\section*{From thermal electron mobility to the momentum-transfer cross section}

The mobility of electrons in a gas, taken at vanishing field and followed as a function of temperature, is a Laplace transform in disguise. Its inversion gives the momentum-transfer cross section, a basic input of plasma reactor models. The derivation below starts from the Boltzmann equation, proves that the inversion has one answer, and applies it to a model process gas.

\subsection*{Conventions and premises}

A swarm of electrons moves in a uniform monatomic process gas of number density $N$ and temperature $T$, under a steady uniform field $\mathbf{E}$. The elementary charge is $e>0$, so an electron carries $-e$. Its mass is $m$, its velocity $\mathbf{v}$, its speed $v$ and its kinetic energy $u=mv^2/2$. Boltzmann's constant is $k$. The velocity distribution $f(\mathbf{v})$ is normalised to one. The mobility $\mu>0$ is defined through the drift velocity,
\begin{equation}
\mathbf{W}=\int \mathbf{v}\,f\,d^3v=-\mu\mathbf{E}\qquad(\mathbf{E}\to 0).
\label{drift}
\end{equation}

The premises are:
\begin{enumerate}
\item Electrons collide elastically with single atoms. Collisions among electrons, and processes that create or remove electrons, are left out.
\item At zero field the electrons are in equilibrium with the gas, so $f$ is the Maxwell distribution at the gas temperature $T$.
\item The field goes to zero first, and then the ratio of electron mass to atomic mass goes to zero at fixed $T$. In this second limit the thermal speed of the atoms vanishes, and a collision turns $\mathbf{v}$ without changing $v$.
\item The momentum-transfer cross section $\sigma(u)$ is positive and continuous for $u>0$ and does not depend on $T$. The integral of $(u/\sigma)\,e^{-u/kT}$ over all energies converges at some temperature $T_*$ above the range of interest. It then converges at every lower temperature, because the exponential is smaller there.
\end{enumerate}

\subsection*{Step 1: the linear response to the field}

For a steady, uniform swarm the Boltzmann equation reads
\begin{equation}
-\frac{e\mathbf{E}}{m}\cdot\nabla_{v}f=\mathcal{C}[f],
\label{boltz}
\end{equation}
where the collision operator $\mathcal{C}$ is linear by premise 1. Write $f=f_0+f_1+\dots$, with $f_1$ proportional to the field. By premise 2,
\begin{equation}
f_0=\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-u/kT},\qquad \mathcal{C}[f_0]=0 .
\label{maxwell}
\end{equation}
Since $\nabla_v u=m\mathbf{v}$, the gradient is $\nabla_v f_0=-m\mathbf{v}f_0/kT$. The terms of first order in (\ref{boltz}) are therefore
\begin{equation}
\frac{e\,\mathbf{E}\cdot\mathbf{v}}{kT}\,f_0=\mathcal{C}[f_1].
\label{first}
\end{equation}
The gas has no preferred direction. A scalar that is linear in $\mathbf{E}$ and depends on $\mathbf{v}$ must then have the form $f_1=\mathbf{E}\cdot\mathbf{v}\,g(u)$.

\subsection*{Step 2: the collision operator}

Let $q(u,\chi)$ be the differential cross section for scattering through the angle $\chi$. By premise 3, electrons leave the velocity $\mathbf{v}$ for velocities $\mathbf{v}'$ of equal speed, and they arrive from such velocities with the same cross section. The balance of gain and loss is
\begin{equation}
\mathcal{C}[f_1](\mathbf{v})=Nv\int q(u,\chi)\left[f_1(\mathbf{v}')-f_1(\mathbf{v})\right]d\Omega'.
\label{coll}
\end{equation}
Because $u$ is the same before and after, $g(u)$ comes out of the integral, and what remains is the integral of $q\,(\mathbf{v}'-\mathbf{v})$. Take $\mathbf{v}$ as polar axis. The part of $\mathbf{v}'$ perpendicular to the axis averages to zero over the azimuth, and the part along the axis is $\mathbf{v}\cos\chi$. Hence
\begin{equation}
\int q\,(\mathbf{v}'-\mathbf{v})\,d\Omega'=-\sigma(u)\,\mathbf{v},\qquad
\sigma(u)=2\pi\int_0^{\pi}q(u,\chi)(1-\cos\chi)\sin\chi\,d\chi .
\label{sigma}
\end{equation}
This defines the momentum-transfer cross section. The factor $1-\cos\chi$ is the fraction of forward momentum lost in one collision. Equation (\ref{coll}) becomes $\mathcal{C}[f_1]=-Nv\sigma f_1$, and (\ref{first}) gives
\begin{equation}
f_1=-\frac{e\,\mathbf{E}\cdot\mathbf{v}}{kT\,N\,v\,\sigma(u)}\,f_0 .
\label{f1}
\end{equation}
The minus sign says that more electrons move against the field than along it.

\subsection*{Step 3: the mobility}

The isotropic $f_0$ carries no drift. Insert $f_1$ into (\ref{drift}). Over all directions the product $v_iv_j$ averages to $v^2\delta_{ij}/3$, so
\begin{equation}
\mu N=\frac{e}{3kT}\int\frac{v}{\sigma}\,f_0\,d^3v
=\frac{4\pi e}{3kT}\int_0^\infty\frac{v^3}{\sigma}\,f_0\,dv .
\label{speed}
\end{equation}
Now change from speed to energy. With $v^2=2u/m$ and $v\,dv=du/m$, the product $v^3dv$ equals $2u\,du/m^2$. Using (\ref{maxwell}),
\begin{equation}
\mu N=\frac{8\pi e}{3m^2kT}\left(\frac{m}{2\pi kT}\right)^{3/2}\int_0^\infty\frac{u}{\sigma(u)}\,e^{-u/kT}\,du .
\end{equation}
The numerical factors combine as $8\pi/(2\pi)^{3/2}=4/(2\pi)^{1/2}$, and the powers of $m$ as $m^{-2+3/2}=m^{-1/2}$. The result is
\begin{equation}
\mu N=\frac{4e}{3\sqrt{2\pi m}}\,(kT)^{-5/2}\int_0^\infty\frac{u}{\sigma(u)}\,e^{-u/kT}\,du .
\label{main}
\end{equation}

\subsection*{Step 4: reading the result as a Laplace transform}

Define
\begin{equation}
\beta=\frac{1}{kT},\qquad w(u)=\frac{u}{\sigma(u)},\qquad C=\frac{4e}{3\sqrt{2\pi m}} .
\end{equation}
Multiplying (\ref{main}) by $(kT)^{5/2}/C$ gives
\begin{equation}
M(\beta)\equiv\frac{(kT)^{5/2}\mu N}{C}=\int_0^\infty w(u)\,e^{-\beta u}\,du .
\label{laplace}
\end{equation}
The left side comes from the mobility, and the right side is the Laplace transform of $w$. Once $w$ is known, the cross section is $\sigma(u)=u/w(u)$.

\subsection*{Step 5: one mobility curve, one cross section}

Suppose two cross sections that satisfy premise 4 give the same $\mu N$ throughout a temperature interval. Let $d(u)$ be the difference of their functions $w$, and $D(\beta)$ its Laplace transform. Then $D=0$ on an interval of $\beta$. The claim is that $d=0$ at every $u>0$.

\emph{Extension.} For complex $\beta$ with real part above $\beta_*=1/kT_*$ the integral for $D$ converges absolutely and may be differentiated under the integral sign. So $D$ is analytic there. An analytic function that vanishes on an interval vanishes throughout its connected domain, hence $D(\beta)=0$ for all real $\beta>\beta_*$.

\emph{Reduction to moments.} Choose $\beta_a>\beta_*$ and a constant $b>0$ with the unit of $\beta$. Let
\begin{equation}
H(u)=\int_0^u d(u')\,e^{-\beta_a u'}\,du' .
\end{equation}
$H$ is continuous and bounded, $H(0)=0$, and $H(u)\to D(\beta_a)=0$ as $u\to\infty$. For $n=1,2,3,\dots$ an integration by parts, whose boundary terms vanish, gives
\begin{equation}
0=D(\beta_a+nb)=nb\int_0^\infty H(u)\,e^{-nbu}\,du=n\int_0^1 G(x)\,x^{n-1}\,dx ,
\label{moments}
\end{equation}
where $x=e^{-bu}$ and $G(x)=H(u)$. With $G(0)=0$ the function $G$ is continuous on the closed interval from 0 to 1.

\emph{Conclusion.} By (\ref{moments}) the integral of $G$ times any polynomial is zero. By Weierstrass's theorem there is, for each $\varepsilon>0$, a polynomial $p$ with $|G-p|<\varepsilon$ on the interval. Then
\begin{equation}
\int_0^1G^2\,dx=\int_0^1G\,(G-p)\,dx\le\varepsilon\int_0^1|G|\,dx .
\end{equation}
Since $\varepsilon$ is arbitrary, $G=0$ and so $H=0$. The derivative of $H$ is $d(u)e^{-\beta_a u}$, hence $d(u)=0$ for $u>0$. The mobility curve on any temperature interval, known without error, fixes $\sigma(u)$ at all positive energies.

\subsection*{Step 6: an inversion formula}

Differentiating (\ref{laplace}) $n$ times brings down the factor $(-u)^n$. For continuous $w$ with a convergent transform, the Post--Widder theorem states
\begin{equation}
w(u)=\lim_{n\to\infty}\frac{(-1)^n}{n!}\left(\frac{n}{u}\right)^{n+1}M^{(n)}\!\left(\frac{n}{u}\right).
\label{pw}
\end{equation}
The expression under the limit is an average of $w(u')$ with the weight
\begin{equation}
K_n(u')=\frac{1}{n!}\left(\frac{n}{u}\right)^{n+1}u'^{\,n}\,e^{-nu'/u}.
\end{equation}
This weight has unit area, mean $u(n+1)/n$ and variance $u^2(n+1)/n^2$. It narrows around $u'=u$ as $n$ grows, which shows how the formula picks out one energy. The argument $\beta=n/u$ means $kT=u/n$, so the formula calls for ever lower temperatures. When data cover a finite interval, these values come from the analytic continuation of Step 5.

\subsection*{Step 7: a finite set of readings}

Let $\mu N$ be known at $K$ temperatures. Replace $w$ by $w\,[1+\sum_j c_j\cos(j\omega u)]$ with $K+1$ coefficients $c_j$ and a fixed $\omega>0$. Leaving all $K$ readings unchanged imposes $K$ homogeneous linear equations on the $c_j$, and these have a nonzero solution. Scaled so that $\sum_j|c_j|<1$, it gives a second positive cross section with the same readings. A finite set of readings therefore needs a further premise about the shape of $\sigma$.

A two-parameter form serves here:
\begin{equation}
\frac{1}{\sigma(u)}=a_0+a_1u,\qquad a_0>0,\quad a_1\ge 0 .
\label{ansatz}
\end{equation}
Then $w=a_0u+a_1u^2$. From $\int_0^\infty u^je^{-\beta u}du=j!/\beta^{j+1}$ one has $M=a_0(kT)^2+2a_1(kT)^3$. Division by $(kT)^2$ gives
\begin{equation}
y(T)\equiv\frac{(kT)^{1/2}\mu N}{C}=a_0+2a_1kT=\frac{1}{\sigma(2kT)} .
\label{y}
\end{equation}
Within the form (\ref{ansatz}), each reading thus yields the cross section at the energy $2kT$. Two readings $y_1$ and $y_2$ at $T_1$ and $T_2$ determine both parameters:
\begin{equation}
a_1=\frac{y_2-y_1}{2k(T_2-T_1)},\qquad a_0=\frac{T_2y_1-T_1y_2}{T_2-T_1}.
\label{params}
\end{equation}

\subsection*{Step 8: how strongly fine structure is hidden}

Multiply $w$ by $1+\varepsilon\cos(\omega u)$ with $0<\varepsilon<1$, which turns $\sigma$ into $\sigma/[1+\varepsilon\cos(\omega u)]$. The transform changes through the integrals
\begin{equation}
\int_0^\infty u^j\cos(\omega u)\,e^{-\beta u}\,du=\mathrm{Re}\,\frac{j!}{(\beta-i\omega)^{j+1}},\qquad j=1,2 .
\end{equation}
For the form (\ref{ansatz}) the relative change of the mobility is
\begin{equation}
\frac{\delta\mu}{\mu}=\varepsilon\,
\frac{\mathrm{Re}\left[a_0(\beta-i\omega)^{-2}+2a_1(\beta-i\omega)^{-3}\right]}{a_0\beta^{-2}+2a_1\beta^{-3}} .
\label{change}
\end{equation}
The modulus of $\beta/(\beta-i\omega)$ is $\beta/\sqrt{\beta^2+\omega^2}<1$. Its square bounds the contribution of both terms, so
\begin{equation}
\left|\frac{\delta\mu}{\mu}\right|\le\frac{\varepsilon\,\beta^2}{\beta^2+\omega^2} .
\label{bound}
\end{equation}
As $\omega$ grows, the bound goes to zero while the ripple in $\sigma$ keeps its amplitude. The inversion is unique but not stable: a small error in $\mu N$ can correspond to a large error in $\sigma$.

\subsection*{Numerical illustration: a model process gas from 500 K to 1500 K}

Take a model monatomic process gas whose cross section has the form (\ref{ansatz}). Two made-up readings are given: $\mu N$ is 1.2 × 10²⁵ V$^{-1}$\,m$^{-1}$\,s$^{-1}$ at 500 K and 10²⁵ V$^{-1}$\,m$^{-1}$\,s$^{-1}$ at 1500 K. Equation (\ref{y}) turns them into cross sections:

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $2kT$ (meV) & $\sigma(2kT)$ (nm$^2$)\\
\hline
500 & 86.2 & 0.0896\\
1500 & 259 & 0.0620
\end{tabular}
\end{center}

From (\ref{params}) the parameters are $a_0=$ 8.69 nm$^{-2}$ and $a_1=$ 28.7 nm$^{-2}$\,eV$^{-1}$. Both are positive, as (\ref{ansatz}) requires, and the cross section falls with energy. At 1000 K the model then predicts $\mu N=C(a_0+2a_1kT)/\sqrt{kT}$, which is 1.04 × 10²⁵ V$^{-1}$\,m$^{-1}$\,s$^{-1}$.

To see what the readings leave open, add a ripple of assumed amplitude $\varepsilon=$ 0.2 and assumed period $2\pi/\omega=$ 50 meV. At its extremes it raises the cross section by 25\% and lowers it by 16.7\%. By (\ref{change}) the mobility at 500 K falls by 0.49\%. The bound (\ref{bound}) increases with $\beta$, so its largest value in the range belongs to 500 K and is 0.66\%. At every temperature in this range the ripple changes the mobility by at most that value.

The ripple period $2\pi/\omega$ is varied in the plot of $\delta\mu/\mu$ from (\ref{change}) and its bounds from (\ref{bound}), with $T=$ 500 K, $\varepsilon=$ 0.2 and the above $a_0$ and $a_1$ held fixed. For long periods the mobility change approaches the full amplitude $\varepsilon$. Towards short periods it changes sign and then fades to zero between the closing bounds, although the ripple in the cross section keeps its amplitude.

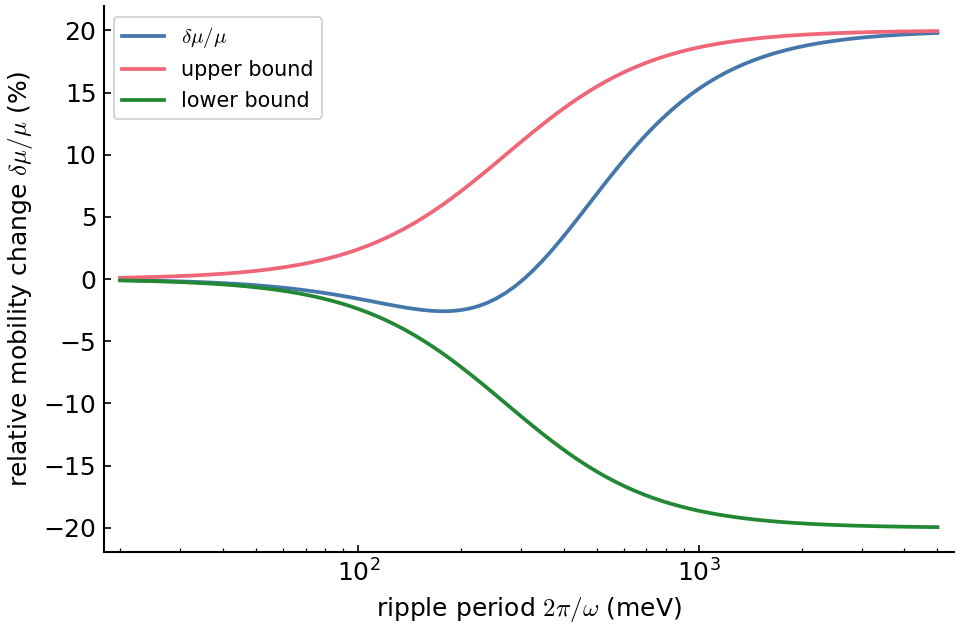

